\section*{A rank-one perturbation of a degenerate level: a wrong attempt and its repair}

A contact potential $g\,\delta(\mathbf r-\mathbf r_0)$ does not in general shift each basis state $\psi_i$ of a degenerate level by its own $g|\psi_i(\mathbf r_0)|^2$. The attempt below uses that wrong rule and reaches a wrong answer. At each prompt marked \textbf{Predict}, write down an answer before you read on.

\subsection*{Premises}

Let the Hermitian operator $H_0$ have an isolated eigenvalue $E_0$ of finite degeneracy $N\ge 2$, with orthonormal basis $|\psi_1\rangle,\dots,|\psi_N\rangle$. Define the perturbation and its overlaps with the level by
\begin{equation}
V=g\,|u\rangle\langle u|,\qquad a_i=\langle\psi_i|u\rangle,\qquad S=\sum_{i=1}^{N}|a_i|^2 ,
\label{eq:V}
\end{equation}
with real $g\neq0$ and $S>0$. The vector $|u\rangle$ need not be normalised or lie within the level. For wave functions continuous at $\mathbf r_0$, the contact potential has matrix elements $g\,\psi_i^*(\mathbf r_0)\psi_j(\mathbf r_0)$. It is therefore of this form, with $\langle u|\psi\rangle=\psi(\mathbf r_0)$ and $a_i=\psi_i^*(\mathbf r_0)$.

Expand an eigenstate as $|\phi\rangle+|\chi\rangle+\dots$ and its energy as $E_0+\varepsilon+\dots$, where $|\phi\rangle$ lies in the level and $|\chi\rangle$ and $\varepsilon$ are of first order in $g$. The first-order terms of the Schr\"odinger equation are
\begin{equation}
(H_0-E_0)|\chi\rangle+(V-\varepsilon)|\phi\rangle=0 .
\label{eq:first}
\end{equation}

\subsection*{The setting: quantum dots in a cavity}

Take a model of $N$ identical two-level quantum dots with transition energy $E_0$ and one cavity mode with photon energy $E_0-\Delta$, where $\Delta>0$. The model has no losses, no direct coupling between dots, and a dot--photon coupling that conserves the number of excitations. With one excitation present, let $|i\rangle$ have dot $i$ excited and no photon, and let $|\gamma\rangle$ have one photon and no dot excited. Then
\begin{equation}
H=E_0\sum_i|i\rangle\langle i|+(E_0-\Delta)|\gamma\rangle\langle\gamma|
+\sum_i\bigl(\lambda_i|i\rangle\langle\gamma|+\lambda_i^*|\gamma\rangle\langle i|\bigr),
\label{eq:H}
\end{equation}
where the couplings $\lambda_i$ are energies. An eigenstate $\sum_i c_i|i\rangle+b|\gamma\rangle$ of energy $E_0+\varepsilon$ obeys
\begin{equation}
\varepsilon\,c_i=\lambda_i\,b,\qquad (\Delta+\varepsilon)\,b=\sum_j\lambda_j^*c_j .
\label{eq:amp}
\end{equation}

\medskip\noindent\textbf{Predict.} Eliminate $b$ for $|\varepsilon|\ll\Delta$. What play the roles of $g$ and $|u\rangle$?

\medskip
Replacing $\Delta+\varepsilon$ by $\Delta$ in the second equation and inserting $b$ in the first gives
\begin{equation}
\varepsilon\,c_i=\frac{\lambda_i}{\Delta}\sum_j\lambda_j^*c_j .
\label{eq:reduced}
\end{equation}
The $N$ dot states thus feel a perturbation of the form \eqref{eq:V}, with $g=1/\Delta$, $|u\rangle=\sum_i\lambda_i|i\rangle$ and $a_i=\lambda_i$. Write $\Lambda^2=\sum_i|\lambda_i|^2$ for the sum $S$ in this setting. By equal couplings we shall mean $\lambda_i=\lambda>0$ for every dot, so that $\Lambda^2=N\lambda^2$.

\subsection*{The attempt (wrong)}

The wrong attempt has three lines. It first takes each basis state in turn as the zeroth-order state:
\begin{equation}
|\phi\rangle=|\psi_i\rangle\qquad\text{(wrong attempt)}.
\label{eq:w1}
\end{equation}
It then multiplies \eqref{eq:first} by $\langle\psi_i|$. The term in $|\chi\rangle$ drops out because $\langle\psi_i|(H_0-E_0)=0$, leaving
\begin{equation}
\varepsilon_i=\langle\psi_i|V|\psi_i\rangle=g|a_i|^2\qquad\text{(wrong attempt)},
\label{eq:w2}
\end{equation}
which reads $g|\psi_i(\mathbf r_0)|^2$ for the contact potential. Finally it specialises to dots with equal couplings:
\begin{equation}
\varepsilon_1=\dots=\varepsilon_N=\frac{\lambda^2}{\Delta}\qquad\text{(wrong answer)}.
\label{eq:w3}
\end{equation}
According to this wrong answer, the level rises as a whole and remains $N$-fold degenerate, and an excitation placed on one dot stays on that dot.

\subsection*{The symptom}

\noindent\textbf{Predict.} Take $N=2$ and $a_1=a_2=a$. Apply the rule \eqref{eq:w2} again, this time in the basis $(|\psi_1\rangle\pm|\psi_2\rangle)/\sqrt2$. Do the same two energies come out?

\medskip
They do not. The new overlaps with $|u\rangle$ are $\sqrt2\,a$ and $0$, so the rule gives
\begin{equation}
\bigl(g|a|^2,\;g|a|^2\bigr)\ \text{in the old basis},\qquad
\bigl(2g|a|^2,\;0\bigr)\ \text{in the new one}.
\label{eq:symptom}
\end{equation}
Both bases are orthonormal bases of the same level, and the Hamiltonian has not changed. Its spectrum cannot depend on the choice of basis. A rule whose energies do depend on that choice has given itself away.

The cavity model shows the same fault without any expansion. For equal couplings, apply \eqref{eq:H} to $|1\rangle-|2\rangle$. The two amplitudes for emitting a photon, $\lambda$ and $-\lambda$, cancel, so this state is an eigenstate of energy $E_0$. Its shift is zero, yet the list \eqref{eq:w3} contains no zero.

\subsection*{The faulty line}

\noindent\textbf{Predict.} In which of \eqref{eq:w1}, \eqref{eq:w2} and \eqref{eq:w3} does the error enter? To find out, multiply \eqref{eq:first} by a different basis state of the level.

\medskip
It enters in \eqref{eq:w1}. Equation \eqref{eq:first} is a vector equation, and each of its components has to hold. With $|\phi\rangle=|\psi_i\rangle$, multiplication by $\langle\psi_j|$ for $j\ne i$ removes both $|\chi\rangle$ and $\varepsilon$ and demands
\begin{equation}
\langle\psi_j|V|\psi_i\rangle=g\,a_j\,a_i^*=0 .
\label{eq:fault}
\end{equation}
This is false whenever both overlaps are nonzero, and no choice of $|\chi\rangle$ can repair it. Line \eqref{eq:w2} is one component of an equation that has no solution for the chosen $|\phi\rangle$. For equally coupled dots, each discarded off-diagonal element is $\lambda^2/\Delta$, as large as each diagonal element that was kept.

\subsection*{The mended derivation}

Leave the zeroth-order state open, $|\phi\rangle=\sum_j c_j|\psi_j\rangle$, and multiply \eqref{eq:first} by each of the $N$ bras $\langle\psi_i|$. The result is an eigenvalue problem for the matrix $W$ of the perturbation within the level:
\begin{equation}
\sum_j W_{ij}c_j=g\,a_i\sum_j a_j^*c_j=\varepsilon\,c_i,\qquad W_{ij}=g\,a_i a_j^* .
\label{eq:secular}
\end{equation}

\medskip\noindent\textbf{Predict.} The sum $\sum_j a_j^*c_j$ does not depend on $i$. How many independent solutions can have $\varepsilon\neq0$?

\medskip
One. If $\varepsilon\ne0$, equation \eqref{eq:secular} makes $c_i$ proportional to $a_i$. Inserting $c_i=a_i$ turns the sum into $S$, so the normalised solution and its first-order shift are
\begin{equation}
|B\rangle=\frac{1}{\sqrt S}\sum_i a_i|\psi_i\rangle,\qquad \varepsilon_B=gS .
\label{eq:bright}
\end{equation}
We call $|B\rangle$ the bright state. If instead $\varepsilon=0$, the sum must vanish, because at least one $a_i$ is nonzero. The corresponding states $|D\rangle$ obey
\begin{equation}
\langle u|D\rangle=\sum_j a_j^*c_j=0,\qquad \varepsilon_D=0 .
\label{eq:dark}
\end{equation}
One linear condition on $N$ coefficients leaves $N-1$ independent solutions, the dark states. The same condition says that they are orthogonal to $|B\rangle$, so together with $|B\rangle$ they span the level.

\medskip\noindent\textbf{Predict.} Do the dark states begin to move at second order in $g$?

\medskip
They do not. From $\langle u|D\rangle=0$ follows $V|D\rangle=0$, including the components outside the level. Hence $(H_0+V)|D\rangle=E_0|D\rangle$ for every value of $g$.

For the contact potential, $a_i=\psi_i^*(\mathbf r_0)$ turns these results into
\begin{equation}
B(\mathbf r)=\frac{1}{\sqrt S}\sum_i\psi_i^*(\mathbf r_0)\,\psi_i(\mathbf r),\qquad
\varepsilon_B=g\sum_i|\psi_i(\mathbf r_0)|^2,\qquad D(\mathbf r_0)=0 .
\label{eq:contact}
\end{equation}
One combination takes the whole shift. The other $N-1$ have a node at $\mathbf r_0$ and stay put.

\medskip\noindent\textbf{Predict.} A particle on a ring has the degenerate pair $\psi_\pm=e^{\pm\mathrm{i}m\theta}/\sqrt{2\pi}$, with $m$ a positive integer. Which combination does $g\,\delta(\theta-\theta_0)$ shift, and by how much?

\medskip
Here $a_\pm=e^{\mp\mathrm{i}m\theta_0}/\sqrt{2\pi}$ and $S=1/\pi$. The bright state is $\cos[m(\theta-\theta_0)]/\sqrt\pi$, with shift $g/\pi$. The complex conjugate in \eqref{eq:contact} places its antinode at $\theta_0$. The dark state is $\sin[m(\theta-\theta_0)]/\sqrt\pi$. The wrong rule would have given the shift $g/(2\pi)$ twice.

\medskip\noindent\textbf{Predict.} How many states of the level can a perturbation of rank $r<N$ move?

\medskip
At most $r$. Write it as $V=\sum_{k=1}^{r}g_k|u_k\rangle\langle u_k|$. A state of the level that obeys the $r$ linear conditions $\langle u_k|\phi\rangle=0$ is annihilated by $V$. These conditions leave at least $N-r$ independent solutions, each of which remains an eigenstate at $E_0$.

\subsection*{What the wrong numbers mean}

\noindent\textbf{Predict.} Would adding up the $N$ shifts have exposed the slip?

\medskip
No. The wrong shifts are the diagonal elements of $W$, so they add up to $\operatorname{Tr}W=gS$, as the right ones do. The sum of squares does expose it. The right shifts give $\operatorname{Tr}W^2=g^2S^2$, and the wrong ones fall short by
\begin{equation}
g^2S^2-g^2\sum_i|a_i|^4=g^2\sum_{i\ne j}|a_i|^2|a_j|^2 ,
\label{eq:squares}
\end{equation}
where the last sum runs over ordered pairs. The deficit vanishes if and only if a single overlap is nonzero, that is, if the basis already consists of the bright state and dark states.

The number $g|a_i|^2$ is a mean value. By \eqref{eq:bright}, $|\psi_i\rangle$ has weight $|a_i|^2/S$ in the bright state, whose shift is $gS$, and the rest of its weight in states of zero shift. The attempt mistook the average of these two eigenvalues for an eigenvalue.

\subsection*{The size of the error for the dots}

For the dots, \eqref{eq:bright} gives one bright state with shift $\Lambda^2/\Delta$, and \eqref{eq:dark} gives $N-1$ unshifted dark states. For equal couplings the bright state is $\sum_i|i\rangle/\sqrt N$ and its shift is $N\lambda^2/\Delta$. The wrong answer is too small by a factor $N$ for this state, and it assigns a false shift $\lambda^2/\Delta$ to each of the others.

To separate this error from that of replacing $\Delta+\varepsilon$ by $\Delta$, solve the full equations \eqref{eq:amp}. The dark states satisfy them with $b=0$ and $\varepsilon=0$. The remaining two solutions have $c_i=\lambda_i$ and $b=\varepsilon$ up to normalisation, which requires $\varepsilon(\Delta+\varepsilon)=\Lambda^2$. The root that tends to zero with the coupling is
\begin{equation}
\varepsilon_+=\frac{\sqrt{\Delta^2+4\Lambda^2}-\Delta}{2},
\label{eq:full}
\end{equation}
and the other root, $-\Delta-\varepsilon_+$, belongs to the state that tends to $|\gamma\rangle$. The quadratic equation also gives the relative error of the mended shift:
\begin{equation}
\frac{\Lambda^2/\Delta-\varepsilon_+}{\varepsilon_+}=\frac{\varepsilon_+}{\Delta}<\frac{\Lambda^2}{\Delta^2}.
\label{eq:bound}
\end{equation}
The reduction \eqref{eq:reduced} therefore holds for $\Lambda\ll\Delta$, which for equal couplings means $\lambda\sqrt N\ll\Delta$.

Take 10 dots, with the assumed model parameters $\lambda=$ 0.2 meV and $\Delta=$ 4 meV. Then $\Lambda^2/\Delta^2=$ 0.0250, and the three calculations compare as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Wrong attempt & Mended & Full model\\
\hline
Largest shift (meV) & 0.0100 & 0.100 & 0.0976\\
Each other shift (meV) & 0.0100 & 0 & 0\\
Dot states left at $E_0$ & 0 & 9 & 9\\
\hline
\end{tabular}
\end{center}

Measured against the full model, the wrong bright-state shift is too low by 89.8\,\%, while the mended one is too high by 2.44\,\%. As the coupling is weakened, the second error tends to zero by \eqref{eq:bound}, but the first tends to the fraction $1-1/N$.

The mended shift merges with the full result at weak coupling, while the wrong one stays a factor $N$ below the mended one however small $\lambda$ becomes. The figure shows the largest shift from each calculation against $\lambda$ on logarithmic axes, for 10 equally coupled dots and $\Delta=$ 4 meV. As $\Lambda$ approaches $\Delta$, which it reaches at $\lambda=$ 1.26 meV, the full result bends below the mended line and the reduction \eqref{eq:reduced} ceases to hold.

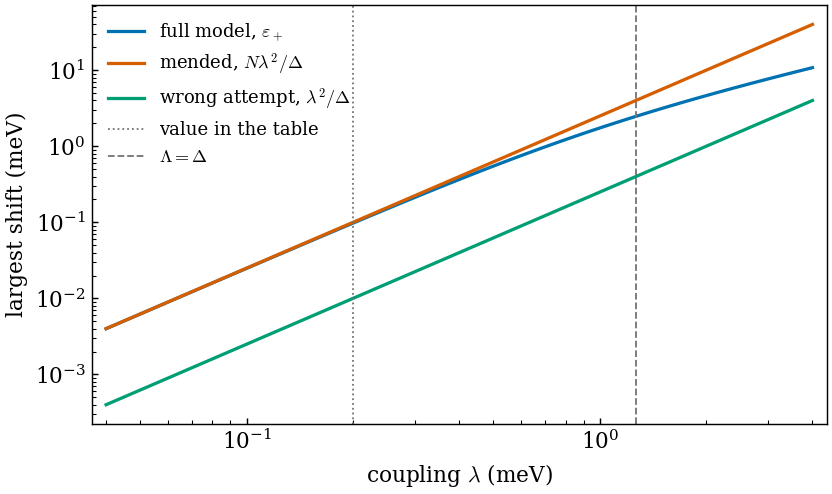

\medskip\noindent\textbf{Predict.} Excite dot 1 at $t=0$. Does the excitation stay there, as the wrong attempt claims?

\medskip
The state $|1\rangle$ has weight $1/N$ in the bright state. Under the reduced equation \eqref{eq:reduced}, that part gains a phase $e^{-\mathrm{i}\Omega t}$ relative to the dark part, with $\hbar\Omega=N\lambda^2/\Delta$. The probability of finding dot 1 excited is
\begin{equation}
P_1(t)=\Bigl|1+\frac{e^{-\mathrm{i}\Omega t}-1}{N}\Bigr|^2
=1-\frac{4(N-1)}{N^2}\sin^2\frac{\Omega t}{2}.
\label{eq:P}
\end{equation}
With the model's parameters it falls to $(1-2/N)^2=$ 0.640 at $t=\pi/\Omega=$ 20.7 ps, where the wrong attempt predicts 1.

\medskip\noindent\textbf{Predict.} As a last exercise, give three dots the couplings $\lambda$, $2\lambda$ and $2\lambda$, with $3\lambda\ll\Delta$. Find the wrong shifts, the right shifts and the states.

\medskip
In units of $\lambda^2/\Delta$ the wrong rule gives $1,4,4$, and the mended derivation gives $9,0,0$. The bright state is $(|1\rangle+2|2\rangle+2|3\rangle)/3$. The states $(|2\rangle-|3\rangle)/\sqrt2$ and $(4|1\rangle-|2\rangle-|3\rangle)/\sqrt{18}$ both obey \eqref{eq:dark}, so they are dark and remain at $E_0$.